**Question: How is the gain of a single-carrier avalanche distributed from shot to shot?**

I am modelling an InAs electron avalanche diode for a photon-counting pixel. In the model electrons ionise and holes do not. One photoelectron enters the high-field region at its edge, and on average 20 electrons leave at the other side. The field is not uniform: it is strongest where the photoelectron enters.

I need more than the mean. With what probability does one injected electron yield m electrons? Does the answer depend on the shape of the field? And what fraction of the avalanches reaches a counter threshold of 10 electrons?

**Answer**

Write α(x) for the ionisation coefficient of the electrons and w for the length of the high-field region. The mean gain is

M = exp[∫₀ʷ α(x) dx],

and one injected electron yields m electrons in total, itself included, with probability

P(m) = (1/M)(1 − 1/M)^(m−1), m = 1, 2, 3, …

This is a geometric distribution. The field profile enters through the number M and in no other way. For M > 1 the most probable outcome is m = 1, however large the mean is. The derivation follows, then the numbers for your diode.

**1. Premises and conventions**

The electrons drift towards growing x, from x = 0 to x = w. I assume the following.

(a) One electron enters at x = 0. No electron turns back, recombines or is trapped, and no electron comes from another source.

(b) Ionisation is local. An electron that moves from x to x + dx creates one electron–hole pair with probability α(x) dx, up to terms that vanish faster than dx. Two or more events in dx have a probability that vanishes faster than dx. The coefficient does not depend on where the electron was created or where it last ionised, so there is no dead space.

(c) Different electrons ionise independently of each other.

(d) Holes do not ionise.

(e) The field is static and is not changed by the avalanche. Hence α is a fixed function of x. It is non-negative, bounded and piecewise continuous.

Let N(x) be the number of electrons that cross the plane x as a consequence of the one injected electron, at whatever time they cross. Then N(0) = 1, and the yield is m = N(w).

Counting by position instead of by time is what makes the problem short, and premise (d) permits it. A hole created at x drifts back towards x = 0. If it could ionise there, it would add electrons at planes that the count has already passed, and N(x + dx) would not follow from N(x) and the events in dx. With inert holes it does: each ionisation between x and x + dx raises the count by one, and nothing else changes it.

**2. The balance equation**

Let P(m; x) be the probability that N(x) = m. Suppose m electrons cross the plane x. By (b) and (c), the probability that one of them ionises before x + dx is mα(x) dx to first order. Two ionisations in the same slice contribute at higher order and drop out in the limit dx → 0.

There are then two ways to have m electrons at x + dx:

• there were m at x, and none ionised: probability P(m; x)[1 − mα dx];
• there were m − 1 at x, and one ionised: probability P(m−1; x)(m − 1)α dx.

Add the two, subtract P(m; x), divide by dx and let dx → 0:

dP(m; x)/dx = α(x)[(m − 1)P(m−1; x) − mP(m; x)]. (1)

For m = 1 the first term is absent, because its factor m − 1 is zero. The starting values are P(1; 0) = 1 and P(m; 0) = 0 for m ≥ 2. Where α jumps, (1) holds on either side of the jump and P is continuous across it.

**3. Solving it for an arbitrary profile**

Define the accumulated ionisation integral

u(x) = ∫₀ˣ α(x′) dx′, so that u(0) = 0 and du/dx = α(x).

Start with m = 1. Equation (1) reads dP(1; x)/dx = −αP(1; x), and with P(1; 0) = 1 this gives

P(1; x) = e^(−u).

This is the probability that the injected electron has not ionised up to x. As long as it has not, there is no other electron that could.

For m ≥ 2, multiply (1) by e^(mu). Since d(e^(mu))/dx = mα e^(mu), the loss term is absorbed into the derivative:

d[e^(mu) P(m; x)]/dx = (m − 1)α e^(mu) P(m−1; x). (2)

So each P(m; x) follows from the previous one by a single integration. For m = 2 the right side is α e^(2u) e^(−u) = α e^u, which is the derivative of e^u − 1. The bracket on the left vanishes at x = 0, hence

P(2; x) = e^(−2u)(e^u − 1) = e^(−u)(1 − e^(−u)).

This suggests the general form

P(m; x) = e^(−u)(1 − e^(−u))^(m−1). (3)

The proof is by induction. Formula (3) holds for m = 1 and m = 2. Assume that it holds for m − 1, with m ≥ 3, and insert it on the right of (2):

(m − 1)α e^(mu) · e^(−u)(1 − e^(−u))^(m−2)
= (m − 1)α e^u · e^((m−2)u)(1 − e^(−u))^(m−2)
= (m − 1)α e^u (e^u − 1)^(m−2).

By the chain rule the last line is the derivative of (e^u − 1)^(m−1) with respect to x. That function vanishes at x = 0, and so does e^(mu) P(m; x). Two functions with the same derivative and the same starting value are equal, so

e^(mu) P(m; x) = (e^u − 1)^(m−1).

Multiply by e^(−mu) and write e^(−mu) = e^(−u) · e^(−(m−1)u). The result is (3), which completes the induction.

Nowhere did the shape of α(x) enter. A strong short peak and a weak long plateau with the same integral lead to the same u(w), and therefore to the same distribution at the exit.

**4. The constant is the mean gain**

Put M = e^(u(w)) and r = 1 − 1/M. At x = w, (3) becomes

P(m) = (1/M) r^(m−1), with 0 ≤ r < 1. (4)

For M = 1 there is no ionisation and P(1) = 1. It remains to show that the probabilities add up to one and that M is the mean yield. Both follow from the geometric series and its derivatives with respect to r, which converge for r < 1:

Σ r^(m−1) = 1/(1 − r) = M,
Σ m r^(m−1) = 1/(1 − r)² = M²,
Σ m(m − 1) r^(m−2) = 2/(1 − r)³ = 2M³.

The sums run over m = 1, 2, 3, … Multiplying the first by 1/M gives ΣP(m) = 1. Multiplying the second by 1/M gives

⟨m⟩ = M = exp[∫₀ʷ α dx].

So the M in (4) is the mean gain. The third sum, multiplied by r/M, gives

⟨m(m − 1)⟩ = 2M²r = 2M(M − 1),

and from it the variance

σ² = ⟨m(m − 1)⟩ + ⟨m⟩ − ⟨m⟩² = 2M(M − 1) + M − M² = M(M − 1).

With the excess noise factor defined as F = ⟨m²⟩/⟨m⟩², this means

F = 1 + σ²/M² = 2 − 1/M.

For M > 1, successive probabilities have the ratio P(m+1)/P(m) = r < 1. They fall steadily from m = 1 on, and there is no peak near the mean. The mean is large because the tail is long.

**5. A second look at the field profile: cutting the diode in two**

The independence from the profile can be checked in another way. Cut the region at some plane c. Let M₁ be the gain from 0 to c and M₂ the gain from c to w, each the exponential of its own ionisation integral. Every electron that crosses c starts an independent avalanche in the second part. If both parts produce geometric distributions, the combination must again be geometric, with gain M₁M₂.

To test this, use the generating function of (4), for 0 ≤ z ≤ 1:

G(z; M) = Σ P(m) z^m = (z/M)/(1 − rz) = z/[M − (M − 1)z].

If n electrons cross c, the generating function of their total yield is G(z; M₂)^n, because the n avalanches are independent. Averaging over n with the distribution of the first part replaces z by G(z; M₂) in G(z; M₁):

G(G(z; M₂); M₁) = z/{M₁[M₂ − (M₂ − 1)z] − (M₁ − 1)z}.

In the denominator the coefficient of −z is M₁M₂ − M₁ + M₁ − 1 = M₁M₂ − 1. Therefore

G(G(z; M₂); M₁) = z/[M₁M₂ − (M₁M₂ − 1)z] = G(z; M₁M₂).

The two parts enter through their product. Exchanging them, so that the strong field sits at the exit instead of the entrance, leaves P(m) as it was.

The same argument shows what premise (a) contributes. An electron that starts at an inner point x₀ has a geometric yield too, but with its own gain exp[∫ α dx] taken from x₀ to w. If the starting points are spread over the region, the yield is an average over geometric distributions with different gains. Formula (4) with one M belongs to injection at one plane.

**6. Where the spread arises**

The variance at an inner plane x has the same form as at the exit, with e^u in place of M:

σ²(x) = e^(2u) − e^u.

Differentiate it and use du/dx = α:

dσ²/dx = α(2e^(2u) − e^u) = 2ασ² + αe^u.

The two terms have separate meanings. The mean count grows at the relative rate α, so a deviation that already exists grows at that rate on average, and its square at the rate 2α. This is the first term. The second term is fresh randomness: on average e^u electrons cross the slice, each ionises with probability α dx, and the variance added is αe^u dx.

Fresh variance from a slice at x is later multiplied by the square of the remaining gain, (M/e^u)². Its share in the final variance is thus

αe^u (M/e^u)² dx = M² α e^(−u) dx.

The slices from 0 to x together contribute M²(1 − e^(−u(x))). At x = w this is M²(1 − 1/M) = M(M − 1), as it must be.

Half of the final variance has its origin before the plane x_h at which

1 − e^(−u(x_h)) = ½(1 − 1/M), that is, e^(u(x_h)) = 2M/(M + 1). (5)

The right side is below 2 for every finite M. So half of the variance is decided while the mean count is still below two electrons.

**7. Passing a threshold**

The probability of at least n electrons is a geometric tail:

P(m ≥ n) = (1/M)(r^(n−1) + r^n + …) = (1/M) r^(n−1)/(1 − r) = r^(n−1). (6)

Conversely, let η be a required fraction between 0 and 1. The condition r^(n−1) ≥ η means (n − 1) ln r ≥ ln η. Since ln r is negative for M > 1, division reverses the inequality: n − 1 ≤ ln η/ln r. The highest threshold that at least a fraction η of the avalanches reaches is therefore

n_η = 1 + floor(ln η/ln r). (7)

**8. Your diode at a mean gain of 20**

Take a model diode with the static dielectric constant of InAs, ε_r = 14.84 at 300 K (compiled value, listed by Rakita 2019). The remaining parameters are assumed:

• length of the high-field region: w = 5000 nm;
• uniform density of ionised donors in it: N_D = 2 × 10¹⁴ cm⁻³;
• ionisation coefficient α = α₀ exp(E/E₁) for the fields that occur in the region, with α₀ = 500 cm⁻¹ and E₁ = 16000 V/cm.

Here E is the magnitude of the field, which points towards −x because electrons drift towards +x. The p side is at x = 0. With the charge of the moving carriers left out, as premise (e) demands, Gauss's law gives a linear profile:

E(x) = E_p − sx, s = qN_D/(ε_r ε₀),

where q is the elementary charge, ε₀ the vacuum permittivity and E_p the peak field at the entrance. With the length L = E₁/s and the peak coefficient α_p = α₀ exp(E_p/E₁), the ionisation coefficient is α(x) = α_p e^(−x/L), and

u(x) = α_p L(1 − e^(−x/L)).

Setting u(w) = ln M fixes the operating point:

α_p = ln M/[L(1 − e^(−w/L))] = 8560 cm⁻¹,
E_p = E₁ ln(α_p/α₀) = 4.54 × 10⁴ V/cm.

The field falls to 3.33 × 10⁴ V/cm at x = w, and the voltage across the region is E_p w − sw²/2 = 19.7 V. These operating values belong to the model, since they rest on the assumed parameters.

The distribution needs none of them. It follows from the premises and M = 20:

• no multiplication at all, P(1) = 1/M: 0.0500
• a yield equal to the mean, P(20): 0.0189
• at least 10 electrons, from (6): 0.630
• more than 20 electrons: 0.358
• at least three times the mean: 0.0485
• standard deviation √[M(M − 1)]: 19.5 electrons
• excess noise factor F = 2 − 1/M: 1.95

So your counter with a threshold of 10 electrons registers a fraction 0.630 of the single-electron avalanches and misses 0.370. By (7) with η = ½, the highest threshold that at least half of them reach is 14 electrons, which is below the mean.

The threshold n is varied in the plot, which shows the fraction P(m ≥ n) from (6) at fixed mean gains M of 10, 20 and 40; only whole n have a meaning, and the lines join them. Each curve falls smoothly, without a step at its mean. At your threshold of 10 electrons, doubling the mean gain from 20 to 40 raises the registered fraction from 0.630 to 0.796.

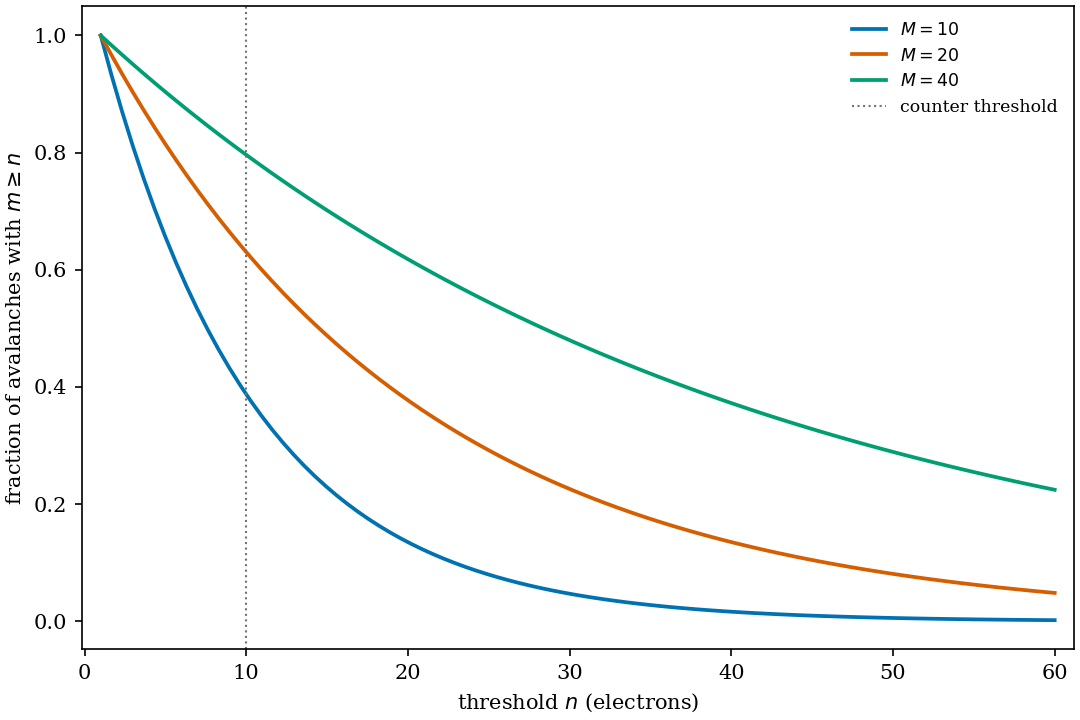

Finally, compare the sloping field with a uniform one that gives the same gain over the same length. The uniform field would have to be E₁ ln[ln M/(α₀w)] = 3.97 × 10⁴ V/cm. Every entry of the list stays the same. What moves is the place where the spread arises. By (5), half of the variance is decided before the mean count reaches 1.90. In the sloping field this happens at

x_h = −L ln{1 − ln[2M/(M + 1)]/(α_p L)} = 799 nm,

and in the uniform field at w ln[2M/(M + 1)]/ln M = 1080 nm. The profile decides where the avalanche acquires its spread, and M alone decides how large that spread is at the exit.